# Image-dipole form of the surface selection rule

A vibrating adsorbate polarizes the substrate beneath it. A probe therefore couples to the adsorbate's own oscillating dipole together with the substrate's response. That response is an image dipole, and its orientation decides which vibrations are strong.

## 1. Premises and conventions

SI units are used. Oscillating quantities are complex amplitudes, so the real field is $\mathrm{Re}(\mathbf E\,e^{-i\omega t})$. Dot products contain no complex conjugation. The vacuum wave number is $k_0=\omega/c$.

**P1. Substrate.** Vacuum fills $z>0$. A homogeneous, isotropic, nonmagnetic medium fills $z<0$. Its relative permittivity $\varepsilon(\omega)=\varepsilon'+i\varepsilon''$ is local and includes the response of any conduction electrons. We require $\varepsilon''\ge0$ and $\varepsilon\ne0,-1$. The interface is flat and sharp.

**P2. Adsorbate.** A single adsorbate is a point dipole at $\mathbf r_0=(0,0,d)$ with $d>0$. It has no electronic polarizability. Its dipole operator is linear in the mass-weighted coordinate $\xi$ of a harmonic mode of frequency $\omega_0$: $\boldsymbol\mu=\boldsymbol\mu_0+\boldsymbol\mu'\xi$. The **bare moment** is the transition moment

$$\mathbf p=\langle1|\boldsymbol\mu|0\rangle=\boldsymbol\mu'\sqrt{\frac{\hbar}{2\omega_0}} .$$

"Normal" ($\perp$) and "parallel" ($\parallel$) refer to the direction of $\mathbf p$ relative to the surface. The two cases are compared at equal $p=|\mathbf p|$, equal $\omega_0$ and equal $d$.

**P3. Weak probe.** The probe drives the transition $0\to1$ in first order. **Intensity** means the transition rate integrated over the line. The probe amplitude and $\varepsilon$ are constant across the line.

**P4. Quasi-static fields.** In Sections 2 to 4, $\mathbf E=-\nabla\phi$, with $\varepsilon$ taken at the vibrational frequency. Section 5 replaces this premise by Maxwell's equations and derives conditions under which it is recovered.

Reflection in the surface is the matrix $M=\mathrm{diag}(1,1,-1)$. The mirror point of $\mathbf r_0$ is $M\mathbf r_0=(0,0,-d)$.

## 2. Image of a point charge

Place a charge $Q$ at $\mathbf r_0$. By P1 and P4 the potential obeys Laplace's equation in each half-space, except at the charge. The tangential field and the normal displacement are continuous at $z=0$:

$$\phi_>=\phi_<,\qquad \partial_z\phi_>=\varepsilon\,\partial_z\phi_< . \tag{1}$$

The subscripts $>$ and $<$ denote the vacuum side and the substrate side. Try

$$\phi_>=\frac{Q}{4\pi\varepsilon_0}\left[\frac1{|\mathbf r-\mathbf r_0|}-\frac{\beta}{|\mathbf r-M\mathbf r_0|}\right],\qquad \phi_<=\frac{Q}{4\pi\varepsilon_0}\,\frac{\tau}{|\mathbf r-\mathbf r_0|}. \tag{2}$$

Each fictitious charge lies outside the half-space in which its term is used. The trial potential therefore has the correct source, and it decays at infinity.

On the plane $z=0$ both distances equal $s=\sqrt{x^2+y^2+d^2}$, and

$$\partial_z\frac1{|\mathbf r-\mathbf r_0|}=\frac d{s^3},\qquad \partial_z\frac1{|\mathbf r-M\mathbf r_0|}=-\frac d{s^3}.$$

The conditions (1) become $1-\beta=\tau$ and $1+\beta=\varepsilon\tau$. Adding them gives $2=(\varepsilon+1)\tau$, so

$$\tau=\frac2{\varepsilon+1},\qquad \beta=\frac{\varepsilon-1}{\varepsilon+1}. \tag{3}$$

**Uniqueness.** The difference of two solutions has no source, is continuous and decays away from the interface. Each of its lateral Fourier components, of wave number $q>0$, thus has the profile $Ae^{-q|z|}$. The second condition in (1) gives $(1+\varepsilon)qA=0$. Since $\varepsilon\ne-1$, $A=0$.

Seen from the vacuum, the substrate acts as a charge $-\beta Q$ at the mirror point.

## 3. Image dipole and total moment

### The image

Build the dipole from charges $\pm Q$ at $\mathbf r_0\pm\mathbf a/2$, and let $\mathbf a\to0$ at fixed $\mathbf p=Q\mathbf a$. The problem is linear, so the images add. They are charges $\mp\beta Q$ at $M\mathbf r_0\pm M\mathbf a/2$, and they form the dipole

$$\mathbf p'=-\beta M\mathbf p=\beta\,(-p_x,\,-p_y,\,p_z). \tag{4}$$

Two signs are involved. The factor $-\beta$ multiplies all three components, and the reflection reverses the normal one once more. For real $\varepsilon>1$ the image of a normal dipole points along it, and the image of a parallel dipole points against it. For complex $\varepsilon$ the phase of $\beta$ is the phase of the substrate's response.

### The total moment

The vacuum potential is that of the two dipoles:

$$4\pi\varepsilon_0\,\phi_>=\frac{\mathbf p\cdot(\mathbf r-d\hat{\mathbf z})}{|\mathbf r-d\hat{\mathbf z}|^3}+\frac{\mathbf p'\cdot(\mathbf r+d\hat{\mathbf z})}{|\mathbf r+d\hat{\mathbf z}|^3}.$$

Expand in $d$ for $r\gg d$. Even orders carry $\mathbf p+\mathbf p'$ and odd orders carry $\mathbf p-\mathbf p'$:

$$4\pi\varepsilon_0\,\phi_>=\frac{(\mathbf p+\mathbf p')\cdot\mathbf r}{r^3}-d\,\partial_z\frac{(\mathbf p-\mathbf p')\cdot\mathbf r}{r^3}+\dots \tag{5}$$

The leading term defines the **total moment** $\mathbf P=\mathbf p+\mathbf p'$. From (3) and (4),

$$\boxed{P_\perp=(1+\beta)\,p=\frac{2\varepsilon}{\varepsilon+1}\,p,\qquad P_\parallel=(1-\beta)\,p=\frac{2}{\varepsilon+1}\,p.} \tag{6}$$

The common factor $2/(\varepsilon+1)$ cancels in the quotient:

$$\boxed{\frac{|P_\perp|^2}{|P_\parallel|^2}=|\varepsilon|^2 .} \tag{7}$$

For $\varepsilon=1$ both total moments equal $p$. For $|\varepsilon|\to\infty$, at any phase of $\varepsilon$, $P_\perp\to2p$ and $P_\parallel\to0$. The normal moment is doubled and the parallel moment is cancelled. This limit is the **surface selection rule**.

### Distance at which the total moment describes the field

Take $\mathbf p=p\hat{\mathbf x}$. Then $\mathbf p-\mathbf p'=(1+\beta)\mathbf p=\varepsilon\mathbf P$. Also $\partial_z(x/r^3)=-3xz/r^5$. Equation (5) becomes

$$4\pi\varepsilon_0\,\phi_>=P_\parallel\,\frac{x}{r^3}\left[1+\frac{3\varepsilon\,d\,z}{r^2}+\dots\right].$$

The second term is the quadrupole of the two opposed dipoles. Its relative size is at most $3|\varepsilon|d/r$. For $|\varepsilon|\ge1$, the total moment therefore describes a parallel dipole at distances $r\gg|\varepsilon|d$.

### Symmetry form

Every point-group operation of the adsorption site maps the substrate onto itself. It therefore leaves $z$, and with it $\mu_z$, unchanged. The vibrational ground state is totally symmetric, and the first excited state transforms as $\xi$. Hence $\langle1|\mu_z|0\rangle$ vanishes unless the mode is totally symmetric. In the limit $|\varepsilon|\to\infty$, a fundamental with a nonzero total moment must belong to the totally symmetric representation of the site group.

## 4. From moment to intensity

### Transition rate

Let $\mathbf E_{\rm loc}$ be the field at $\mathbf r_0$ due to the probe and to the polarization that the probe induces in the substrate. The perturbation is

$$H'=-\tfrac12\,\boldsymbol\mu\cdot\left(\mathbf E_{\rm loc}\,e^{-i\omega t}+\mathbf E_{\rm loc}^*\,e^{i\omega t}\right).$$

The first term drives absorption, with matrix element $-\tfrac12\,\mathbf p\cdot\mathbf E_{\rm loc}$. Under P3, Fermi's golden rule gives the rate

$$W=\frac{2\pi}{\hbar^2}\,\left|\tfrac12\,\mathbf p\cdot\mathbf E_{\rm loc}\right|^2L(\omega-\omega_0),\qquad \int L\,d\omega=1,$$

where $L$ is the line shape. Integration over the line removes $L$ and leaves the intensity

$$\mathcal I=\frac{\pi}{2\hbar^2}\,|\mathbf p\cdot\mathbf E_{\rm loc}|^2 . \tag{8}$$

Take the parallel dipole along $x$. For equal bare moments the normal-to-parallel intensity ratio is

$$R=\frac{\mathcal I_\perp}{\mathcal I_\parallel}=\left|\frac{E_{{\rm loc},z}}{E_{{\rm loc},x}}\right|^2 . \tag{9}$$

### The probe couples to the total moment

Let the probe consist of prescribed oscillating charges above the adsorbate. In empty space they would produce the potential $\phi_{\rm ext}$ and the field $\mathbf E_{\rm ext}$.

By (2), a probe charge at $\mathbf r_s$ has an image at $M\mathbf r_s$. A reflection preserves distances, so $|\mathbf r-M\mathbf r_s|=|M\mathbf r-\mathbf r_s|$. Summing over the probe charges gives, for $z>0$,

$$\phi_{\rm loc}(\mathbf r)=\phi_{\rm ext}(\mathbf r)-\beta\,\phi_{\rm ext}(M\mathbf r). \tag{10}$$

Take minus the gradient. The chain rule brings out a factor $M$:

$$\mathbf E_{\rm loc}=\mathbf E_{\rm ext}(\mathbf r_0)-\beta M\,\mathbf E_{\rm ext}(M\mathbf r_0).$$

Multiply by $\mathbf p$, and use the symmetry of $M$ together with (4):

$$\mathbf p\cdot\mathbf E_{\rm loc}=\mathbf p\cdot\mathbf E_{\rm ext}(\mathbf r_0)+\mathbf p'\cdot\mathbf E_{\rm ext}(M\mathbf r_0)\;\xrightarrow{\;d\to0\;}\;\mathbf P\cdot\mathbf E_{\rm ext}(\mathbf 0). \tag{11}$$

The bare moment in the screened field thus has the same coupling as the total moment in the unscreened field. The substrate factor is counted once, in the moment or in the field.

### One Fourier component of the probe

Below the probe charges, $\phi_{\rm ext}$ is harmonic and decays downward. It is therefore a superposition of evanescent waves. Take one of them, with its lateral wave vector along $x$:

$$\phi_{\rm ext}=\phi_0\,e^{iqx+qz},\qquad \mathbf E_{\rm ext}=-q\,(i,0,1)\,\phi_{\rm ext}.$$

Its normal and parallel components have equal modulus, so the probe itself favours neither orientation. Equations (6), (8) and (11) give

$$R=|\varepsilon|^2\qquad(\text{quasi-static probe},\ d\to0). \tag{12}$$

A parallel dipole at azimuth $\chi$ from the $x$ axis has its intensity multiplied by $\cos^2\chi$. Averaging over a uniform distribution of $\chi$ halves $\mathcal I_\parallel$ and turns the ratio into $2|\varepsilon|^2$.

### Finite height

Keep $d$ finite. Equation (10) gives $\phi_{\rm loc}=\phi_0e^{iqx}(e^{qz}-\beta e^{-qz})$. At the adsorbate,

$$E_{{\rm loc},z}=-q\phi_0\left(e^{qd}+\beta e^{-qd}\right)=-\frac{2q\phi_0}{\varepsilon+1}\,(\varepsilon\cosh qd+\sinh qd),$$

$$E_{{\rm loc},x}=-iq\phi_0\left(e^{qd}-\beta e^{-qd}\right)=-\frac{2iq\phi_0}{\varepsilon+1}\,(\cosh qd+\varepsilon\sinh qd).$$

Insert these in (9):

$$R=\left|\frac{\varepsilon+\tanh qd}{1+\varepsilon\tanh qd}\right|^2=|\varepsilon|^2\left|\frac{1+\varepsilon^{-1}\tanh qd}{1+\varepsilon\tanh qd}\right|^2 . \tag{13}$$

Define $\eta=|\varepsilon|qd$, and let $|\varepsilon|\ge1$. Since $\tanh qd\le qd$, both $|\varepsilon\tanh qd|$ and $|\varepsilon^{-1}\tanh qd|$ are at most $\eta$. For $\eta<1$ the triangle inequality gives

$$\left(\frac{1-\eta}{1+\eta}\right)^2\le\frac{R}{|\varepsilon|^2}\le\left(\frac{1+\eta}{1-\eta}\right)^2 .$$

"Just outside the substrate" therefore means $|\varepsilon|qd\ll1$. This is the condition $r\gg|\varepsilon|d$ of Section 3 with $1/q$ in place of $r$. In the opposite limit, $|\varepsilon|\to\infty$ at fixed $qd$, equation (13) tends to $\coth^2qd$, which is independent of $\varepsilon$.

## 5. Retarded fields

### General ratio

Drop P4 and keep P1 to P3. Equations (8) and (9) still hold, because they did not use P4. Take a transverse magnetic (p-polarized) wave with $\mathbf H=H(z)\,e^{iqx}\,\hat{\mathbf y}$. The wave equation gives profiles $e^{\pm\kappa z}$ in the vacuum and $e^{\pm\kappa_mz}$ in the substrate, where

$$\kappa=\sqrt{q^2-k_0^2},\qquad \kappa_m=\sqrt{q^2-\varepsilon k_0^2}.$$

Choose $\mathrm{Re}\,\kappa_m>0$, and treat a lossless substrate as the limit $\varepsilon''\to0^+$. For $q>k_0$ choose $\kappa>0$. For $q<k_0$ choose $\kappa=-i\sqrt{k_0^2-q^2}$, so that $e^{\kappa z}$ travels toward the surface.

Continuity of $H$ at $z=0$ is built into

$$H_>=H_0\left(e^{\kappa z}+r_pe^{-\kappa z}\right),\qquad H_<=H_0\,(1+r_p)\,e^{\kappa_mz}.$$

In the substrate the Ampère–Maxwell law reads $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$. With the factor $e^{iqx}$ omitted, it gives

$$E_x=\frac{\partial_zH}{i\omega\varepsilon_0\varepsilon},\qquad E_z=-\frac{qH}{\omega\varepsilon_0\varepsilon}. \tag{14}$$

In the vacuum the same expressions hold with $\varepsilon$ replaced by 1. Continuity of $E_x$ requires $\kappa(1-r_p)=\kappa_m(1+r_p)/\varepsilon$, so

$$r_p=\frac{\varepsilon\kappa-\kappa_m}{\varepsilon\kappa+\kappa_m}. \tag{15}$$

At $z=d$ the profile and its slope are

$$H=2H_0\,\frac{\varepsilon\kappa\cosh\kappa d+\kappa_m\sinh\kappa d}{\varepsilon\kappa+\kappa_m},\qquad \partial_zH=2H_0\,\kappa\,\frac{\kappa_m\cosh\kappa d+\varepsilon\kappa\sinh\kappa d}{\varepsilon\kappa+\kappa_m}.$$

By (14), $E_z/E_x=-iqH/\partial_zH$. Hence

$$R=\left|\frac q\kappa\right|^2\left|\frac{\varepsilon\kappa+\kappa_m\tanh\kappa d}{\kappa_m+\varepsilon\kappa\tanh\kappa d}\right|^2 . \tag{16}$$

For $d\to0$ this reduces to

$$R=|\varepsilon|^2\left|\frac{q}{\kappa_m}\right|^2=|\varepsilon|^2\,\frac{q^2}{|q^2-\varepsilon k_0^2|}. \tag{17}$$

The two factors have separate origins. By (14), $|q/\kappa_m|^2$ is the value of $|E_z/E_x|^2$ just inside the substrate. On crossing into the vacuum, $E_x$ is unchanged and $E_z$ is multiplied by $\varepsilon$. That jump supplies $|\varepsilon|^2$.

### Recovery of the image result

Let $|\varepsilon|\ge1$ and $q^2\gg|\varepsilon|k_0^2$. Then $\kappa\simeq q$ and $\kappa_m\simeq q$. To first order in $k_0^2$, the numerator of (15) is $q(\varepsilon-1)$ and its denominator is $q(\varepsilon+1)-\varepsilon k_0^2/q$. If also $q^2\gg|\varepsilon/(\varepsilon+1)|\,k_0^2$, then $r_p\simeq\beta$, so P4 is recovered.

The denominator of (15) cancels in the ratio (16), which becomes (13) on putting $\kappa=\kappa_m=q$. Together with the finite-height bound of Section 4, this shows that $R\simeq|\varepsilon|^2$ in the window

$$|\varepsilon|^{1/2}k_0\ll q\ll\frac1{|\varepsilon|d}. \tag{18}$$

The window exists when its lower edge lies far below its upper edge, that is, when

$$\Lambda=|\varepsilon|^{3/2}k_0d\ll1 .$$

### Incident light

A plane wave incident at angle $\theta$ from the normal, $0<\theta<\pi/2$, has $q=k_0\sin\theta$. It lies below the window (18). For this wave

$$\kappa=-ik_0\cos\theta,\qquad \kappa_m=-ik_0w,\qquad w=\sqrt{\varepsilon-\sin^2\theta},\quad \mathrm{Im}\,w\ge0 .$$

By (14) the incident electric amplitude is $E_0=|H_0|/(\varepsilon_0c)$. Define the field factors $F_j=|E_{{\rm loc},j}|^2/E_0^2$ at $d\to0$. Equations (14) and (15) give

$$F_z=\sin^2\theta\,|1+r_p|^2=\frac{4|\varepsilon|^2\sin^2\theta\cos^2\theta}{|\varepsilon\cos\theta+w|^2},\qquad F_x=\cos^2\theta\,|1-r_p|^2=\frac{4|w|^2\cos^2\theta}{|\varepsilon\cos\theta+w|^2}. \tag{19}$$

An s-polarized wave has its electric field along $y$, with the same form of profile as $H$ and a reflection coefficient $r_s$. Here $E_y$ and $\partial_zE_y$ are continuous, so $\kappa(1-r_s)=\kappa_m(1+r_s)$. It follows that $1+r_s=2\kappa/(\kappa+\kappa_m)$ and

$$F_y=\frac{4\cos^2\theta}{|\cos\theta+w|^2}. \tag{20}$$

As $|\varepsilon|\to\infty$ at fixed $\theta$,

$$F_z\to4\sin^2\theta,\qquad F_x\simeq\frac4{|\varepsilon|},\qquad F_y\simeq\frac{4\cos^2\theta}{|\varepsilon|}.$$

The normal field is doubled and the parallel fields vanish, so the selection rule holds for light as well. The ratio for p-polarized light is

$$\boxed{R_{\rm light}=\frac{F_z}{F_x}=\frac{|\varepsilon|^2\sin^2\theta}{|\varepsilon-\sin^2\theta|}\simeq|\varepsilon|\sin^2\theta\qquad(\text{last form for }|\varepsilon|\gg1).} \tag{21}$$

It grows as the first power of $|\varepsilon|$, because the factor $|q/\kappa_m|^2$ in (17) falls as $1/|\varepsilon|$.

For the effect of height, put $\tanh\kappa d\simeq\kappa d$ and $|\kappa_m|\simeq|\varepsilon|^{1/2}k_0$ in (16). The height term in the numerator has relative size $k_0d/|\varepsilon|^{1/2}$. That in the denominator has relative size $|\varepsilon|^{1/2}k_0d\cos^2\theta$. For $|\varepsilon|\gg1$, equation (21) therefore holds when $|\varepsilon|^{1/2}k_0d\ll1$.

## 6. Results and their premises

- Under P1, P2 and P4, the total moment is $2\varepsilon/(\varepsilon+1)$ times the bare moment for a normal dipole and $2/(\varepsilon+1)$ times it for a parallel dipole. The squared moduli stand in the ratio $|\varepsilon|^2$.
- Under P1 to P3 with $|\varepsilon|\ge1$, this is also the intensity ratio for an evanescent probe in the window (18). The parallel dipole is taken along the lateral wave vector.
- Under P1 to P3 with $d\to0$, the intensity ratio for p-polarized light is (21).
- Both intensity ratios are limits of (16).

## 7. Numerical illustration: a model of the CO stretch on copper

Represent a copper wiring surface by a Drude metal,

$$\varepsilon(\omega)=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)},$$

with an assumed plasma energy $\hbar\omega_p$ = 9 eV and an assumed damping $\hbar\gamma$ = 0.05 eV. Represent CO by a point dipole with an assumed stretch wavenumber of 2100 cm⁻¹ at an assumed height $d$ = 0.2 nm. The dipole lies along the bond, so an upright molecule is the normal case and a flat one the parallel case. All results below belong to this model.

**Permittivity.** The vibrational quantum is $\hbar\omega_0$ = 0.260 eV, and $k_0$ = 0.00132 nm⁻¹. At this frequency $\varepsilon'$ = −1151, $\varepsilon''$ = 221 and $|\varepsilon|$ = 1172.

**Total moments.** Equation (6) gives $|P_\perp|/p$ = 2.002 and $|P_\parallel|/p$ = 0.00171. The ratio (7) of their squares is $|\varepsilon|^2$ = 1.37 × 10⁶.

**Window.** The lower edge in (18) is 0.0452 nm⁻¹ and the upper edge is 0.00426 nm⁻¹, so $\Lambda$ = 10.6. Since $\Lambda>1$, no $q$ satisfies both inequalities. The intensity ratios are therefore computed from (16) and its limits.

**Probes.** Take an evanescent wave with $q$ = 0.2 nm⁻¹, for which $\eta$ = 46.9. Also take p-polarized light at $\theta$ = 80°.

| Probe | Treatment | Equation | $R$ |
|---|---|---|---|
| evanescent | quasi-static, $d\to0$ | (12) | 1.37 × 10⁶ |
| evanescent | retarded, $d\to0$ | (17) | 1.31 × 10⁶ |
| evanescent | quasi-static, finite $d$ | (13) | 653 |
| evanescent | retarded, finite $d$ | (16) | 653 |
| light | retarded, $d\to0$ | (21) | 1140 |
| light | retarded, finite $d$ | (16) | 1140 |

For the evanescent wave, the finite height lowers the ratio by more than three orders of magnitude. The two finite-height values agree within one percent.

The full ratio (16) is compared in the figure with its limits (17) and (13) and with the image result $|\varepsilon|^2$, as a function of $q$ for the Drude metal at 2100 cm⁻¹ and $d$ = 0.2 nm. It follows (17) at small $q$, including the range $q<k_0$ of incident light, and (13) at large $q$, but it has no plateau at $|\varepsilon|^2$ because the window (18) is closed. Instead it peaks above that value near $q$ = 0.014 nm⁻¹, where the negative $\varepsilon'$ makes the two terms in the denominator of (16) nearly cancel, so that the parallel field at the adsorbate is small.

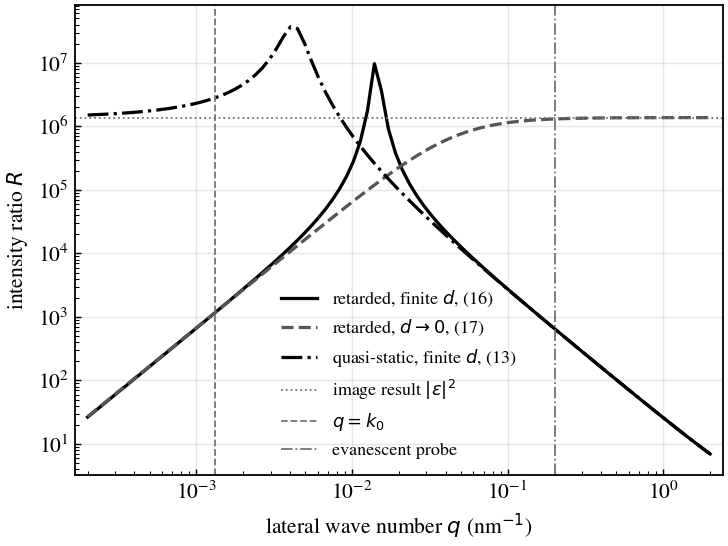

For light, $|\varepsilon|^{1/2}k_0d$ = 0.00904, and the height changes the ratio by less than one percent. The field factors (19) and (20) are $F_z$ = 3.66, $F_x$ = 0.00322 and $F_y$ = 1.03 × 10⁻⁴.

A dipole in the plane of incidence, raised by an angle $\delta$ from the surface, has components $p\sin\delta$ along $z$ and $p\cos\delta$ along $x$. Their contributions to the matrix element in (8) have equal modulus at $\tan\delta=R_{\rm light}^{-1/2}$, which gives $\delta$ = 1.70°. At any larger angle the normal component contributes more.

In this model the squared total moments of upright and flat CO differ by a factor of 1.37 × 10⁶. In p-polarized infrared light at 80°, the upright molecule is excited 1140 times as strongly as a flat one lying in the plane of incidence.